## Appendix: Logarithmic dispersion at a sharp K edge, seen from 11.3 nm

### Problem

A uniform film with a beryllium-like K edge is illuminated at the vacuum wavelength $\lambda=$ 11.3 nm. Its thickness is $t=$ 100 nm. The film is a model with the following assumed parameters:

- edge energy $E_0=$ 111.5 eV
- edge height $D=$ 5 (dimensionless)
- high-energy limit of the scattering factor $f_\infty=$ 4 electrons per atom
- atomic number density $n_a=$ 1.2 × 10²³ cm$^{-3}$.

The absorptive part of the atomic scattering factor is

$$
f_2(E)=\begin{cases}0, & 0<E<E_0,\\[2pt] D\,(E_0/E)^2, & E>E_0.\end{cases}
$$

Fields vary as $e^{i(kz-\omega t')}$, where $t'$ is time, and the photon energy is $E=\hbar\omega$. The complex scattering factor is $f=f_1-if_2$, in units of the free-electron amplitude. Forward scattering without local-field corrections gives the refractive index

$$
n^2=1-K f,\qquad K=\frac{r_e\lambda^2 n_a}{\pi},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0 m_e c^2}.
$$

With this sign convention, $f_2>0$ means absorption.

1. Derive $f_1(E)$ on both sides of the edge.
2. Find $f_1$, $n$ and the phase that the film adds to one pass of the wave, relative to the same length of vacuum, at 11.3 nm.
3. Find $f_1$ and $f_2$ at the energy that lies equally far above the edge, and the internal transmission of the film there.
4. Find the energy interval around the edge in which $f_1<0$.

### Solution

#### 1. The scattering factor

**Dispersion relation.** Causality makes $f(E)-f_\infty$ analytic in the upper half of the complex energy plane, and in this model it vanishes at infinity. Cauchy's theorem then gives, for real $E$,

$$
f(E)-f_\infty=\frac{1}{i\pi}\,\mathrm{P}\!\!\int_{-\infty}^{\infty}\frac{f(\varepsilon)-f_\infty}{\varepsilon-E}\,d\varepsilon ,
$$

where P denotes the principal value. The real part is

$$
f_1(E)-f_\infty=-\frac1\pi\,\mathrm{P}\!\!\int_{-\infty}^{\infty}\frac{f_2(\varepsilon)}{\varepsilon-E}\,d\varepsilon .
$$

Real fields require $f(-\varepsilon)=f(\varepsilon)^*$ on the real axis, so $f_2$ is odd. Folding the negative half-axis onto the positive one gives

$$
f_1(E)-f_\infty=\frac2\pi\,\mathrm{P}\!\!\int_0^\infty\frac{\varepsilon f_2(\varepsilon)}{E^2-\varepsilon^2}\,d\varepsilon .
$$

**Integration over the edge.** Inserting $f_2$ and substituting $u=\varepsilon^2$, with $d\varepsilon/\varepsilon=du/(2u)$, yields

$$
f_1(E)-f_\infty=\frac{D E_0^2}{\pi}\,\mathrm{P}\!\!\int_{E_0^2}^{\infty}\frac{du}{u\,(E^2-u)} .
$$

The integrand separates into partial fractions:

$$
\frac{1}{u(E^2-u)}=\frac1{E^2}\left(\frac1u+\frac1{E^2-u}\right).
$$

An antiderivative is therefore

$$
\frac1{E^2}\ln\left|\frac{u}{E^2-u}\right| .
$$

For $E<E_0$ the pole lies outside the range of integration. For $E>E_0$ the principal value removes the interval from $E-\eta$ to $E+\eta$ in $\varepsilon$. At its two ends $|E^2-u|$ equals $\eta(2E-\eta)$ and $\eta(2E+\eta)$. The ratio of these values tends to 1 as $\eta\to0$, and so does the ratio of the two values of $u$. The cut thus contributes nothing in the limit. In both cases the antiderivative vanishes at infinity, and the lower limit leaves

$$
\boxed{\,f_1(E)=f_\infty+\frac{D E_0^2}{\pi E^2}\,\ln\left|1-\frac{E^2}{E_0^2}\right|\,},\qquad E\neq E_0 .
$$

**Check by continuation.** Both parts of $f$ follow from one function,

$$
f(E)=f_\infty+\frac{D E_0^2}{\pi E^2}\,\mathrm{Log}\!\left(1-\frac{(E+i0)^2}{E_0^2}\right),
$$

where Log is the principal logarithm. For $E>E_0$ its argument approaches the negative real axis from below, so its imaginary part is $-\pi$. This gives $-iD(E_0/E)^2=-if_2$, as required. For $0<E<E_0$ the logarithm is real and $f_2=0$.

**Limits.** As $E\to\infty$ the added term vanishes. As $E\to0$, $\ln(1-E^2/E_0^2)\to-E^2/E_0^2$, so

$$
f_1(0)=f_\infty-\frac D\pi .
$$

The edge therefore carries the oscillator strength $D/\pi=$ 1.59 electrons per atom. The remaining 2.41 electrons per atom respond as free electrons in this model.

**Shape near the edge.** Let $\Delta=E-E_0$. Then

$$
\left|1-\frac{E^2}{E_0^2}\right|=\frac{2|\Delta|}{E_0}\left|1+\frac{\Delta}{2E_0}\right| ,
$$

and for $\Delta\to0$

$$
f_1\simeq f_\infty+\frac D\pi\ln\frac{2|\Delta|}{E_0}.
$$

The factor $f_1$ falls logarithmically without bound from either side. In this limit, each halving of $|\Delta|$ lowers it by $(D/\pi)\ln2=$ 1.10 electrons per atom.

#### 2. The film at 11.3 nm

With $hc=$ 1239.84 eV nm, the photon energy is

$E=hc/\lambda=$ 109.72 eV.

It lies $E_0-E=$ 1.78 eV below the edge. The dimensionless quantities in the formula are

$E^2/E_0^2=$ 0.9683

and

$\ln(1-E^2/E_0^2)=$ −3.453.

The edge term is their quotient, logarithm over squared ratio, multiplied by $D/\pi$. It equals −5.67 electrons per atom. Hence

$f_1=f_\infty+($edge term$)=$ **−1.67 electrons per atom**.

The edge term outweighs the high-energy limit and reverses the sign of $f_1$.

The classical electron radius is $r_e=$ 2.818 × 10⁻¹⁵ m, so the dimensionless coefficient is

$K=r_e\lambda^2n_a/\pi=$ 0.0137.

Since $f_2=0$ at this energy, the index is real:

$n=\sqrt{1-Kf_1}=$ **1.0114**.

The index exceeds 1. The phase added by the film in one pass, relative to vacuum and without interface reflections, is

$$
\phi=\frac{2\pi}{\lambda}(n-1)t .
$$

Here $t/\lambda=$ 8.85 and $n-1=$ 0.0114, which gives

$\phi=$ **0.636 rad**.

The positive sign means that the film retards the wave. If the edge term were omitted, $f_1=f_\infty$ would give $n=$ 0.97212 and $\phi=$ −1.55 rad, with the opposite sign.

#### 3. The mirrored energy above the edge

The energy equally far above the edge is

$E'=2E_0-E=$ 113.28 eV,

which corresponds to $\lambda'=hc/E'=$ 10.94 nm. The boxed formula and the given $f_2$ yield the following values.

| Photon energy (eV) | $f_1$ (electrons per atom) | $f_2$ (electrons per atom) |
|---|---|---|
| 109.72 | −1.67 | 0 |
| 113.28 | −1.30 | 4.84 |

The near-edge law depends on $|\Delta|$ and assigns both energies the same value, −1.48 electrons per atom. The full formula gives a lower $f_1$ on the lower side and a higher one on the upper side.

This comparison of the near-edge law with the full formula is plotted against $|\Delta|$ on a logarithmic scale, with $E_0=$ 111.5 eV, $D=$ 5 and $f_\infty=$ 4 electrons per atom held fixed. Toward the edge, both sides merge with the straight line of the law. Away from it they separate, and $f_1$ stays negative out to a greater distance below the edge than above it.

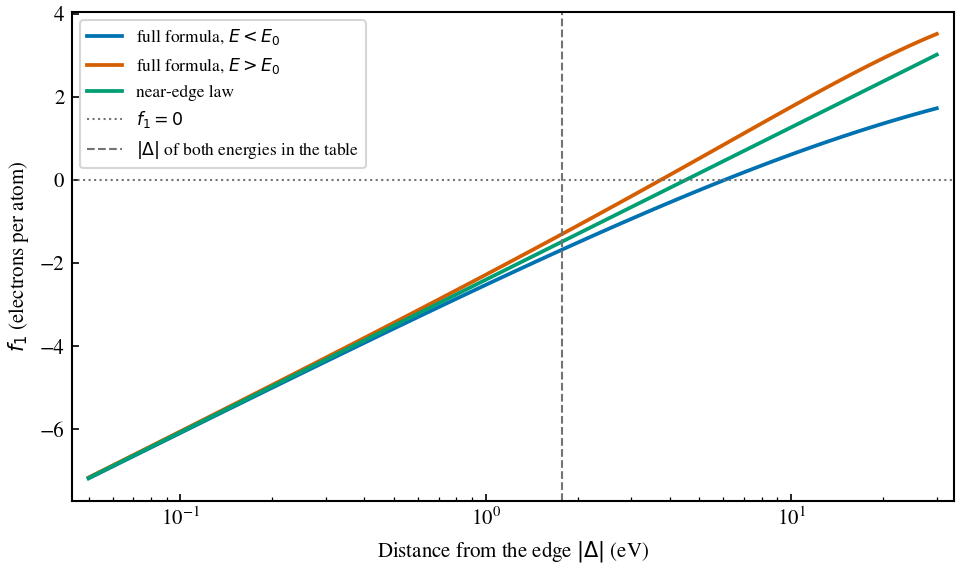

At $E'$ the index is complex. With $K'=r_e\lambda'^2n_a/\pi=$ 0.0129,

$$
n'=\sqrt{1-K'(f_1-if_2)} ,
$$

and the root with positive imaginary part describes a decaying wave. Its imaginary part is $\mathrm{Im}\,n'=$ 0.0310. The field amplitude decays as $\exp(-2\pi\,\mathrm{Im}\,n'\,z/\lambda')$, so the internal intensity transmission, without interface reflections, is

$$
T'=\exp\!\left(-\frac{4\pi t\,\mathrm{Im}\,n'}{\lambda'}\right).
$$

For the given thickness, $T'=$ **0.0286**. On the lower side the model has $f_2=0$ and the internal transmission is 1. The two energies thus share a negative $f_1$ but differ in absorption.

#### 4. The interval of negative $f_1$

Write $x=E^2/E_0^2$ and $a=\pi f_\infty/D$. The condition $f_1=0$ becomes

$$
\ln|1-x|=-a x .
$$

The assumed parameters give $a=$ 2.51, which exceeds 1.

**Lower boundary.** For $0<x<1$, the series

$$
\frac{\ln(1-x)}x=-\sum_{k=1}^\infty\frac{x^{k-1}}k
$$

decreases from $-1$ to $-\infty$. Because $a>1$, it passes through $-a$ once. With $z=1-x$ the condition reads $z=e^{-a}e^{az}$, or

$$
(-az)\,e^{-az}=-a e^{-a}.
$$

The principal Lambert function $W_0$, which solves $W_0(y)e^{W_0(y)}=y$ with $W_0\ge-1$, selects the root with $z<1$. The other real branch gives $z=1$, the point $E=0$ introduced by multiplying the condition by $x$. Thus

$$
E_-=E_0\sqrt{1+\frac{W_0(-a e^{-a})}{a}} .
$$

**Upper boundary.** For $1<x<2$, the derivative of $\ln(x-1)/x$ is

$$
\frac{1}{x^2}\left[\frac{x}{x-1}-\ln(x-1)\right]>0 ,
$$

so the function rises from $-\infty$ to 0 and passes through $-a$ once. For $x\ge2$ it is nonnegative and gives no further root. With $y=x-1$ the condition becomes $(ay)e^{ay}=ae^{-a}$, and

$$
E_+=E_0\sqrt{1+\frac{W_0(a e^{-a})}{a}} .
$$

The numerical boundaries are

$E_-=$ **105.4 eV** and $E_+=$ **115.2 eV**.

The interval is 9.79 eV wide. In wavelength it runs from 10.76 nm to 11.76 nm and contains 11.3 nm. Above $E_+$, $f_1$ is positive again. It reaches $f_\infty$ at $E=\sqrt2\,E_0=$ 157.7 eV, where the logarithm vanishes, and exceeds $f_\infty$ at every higher finite energy.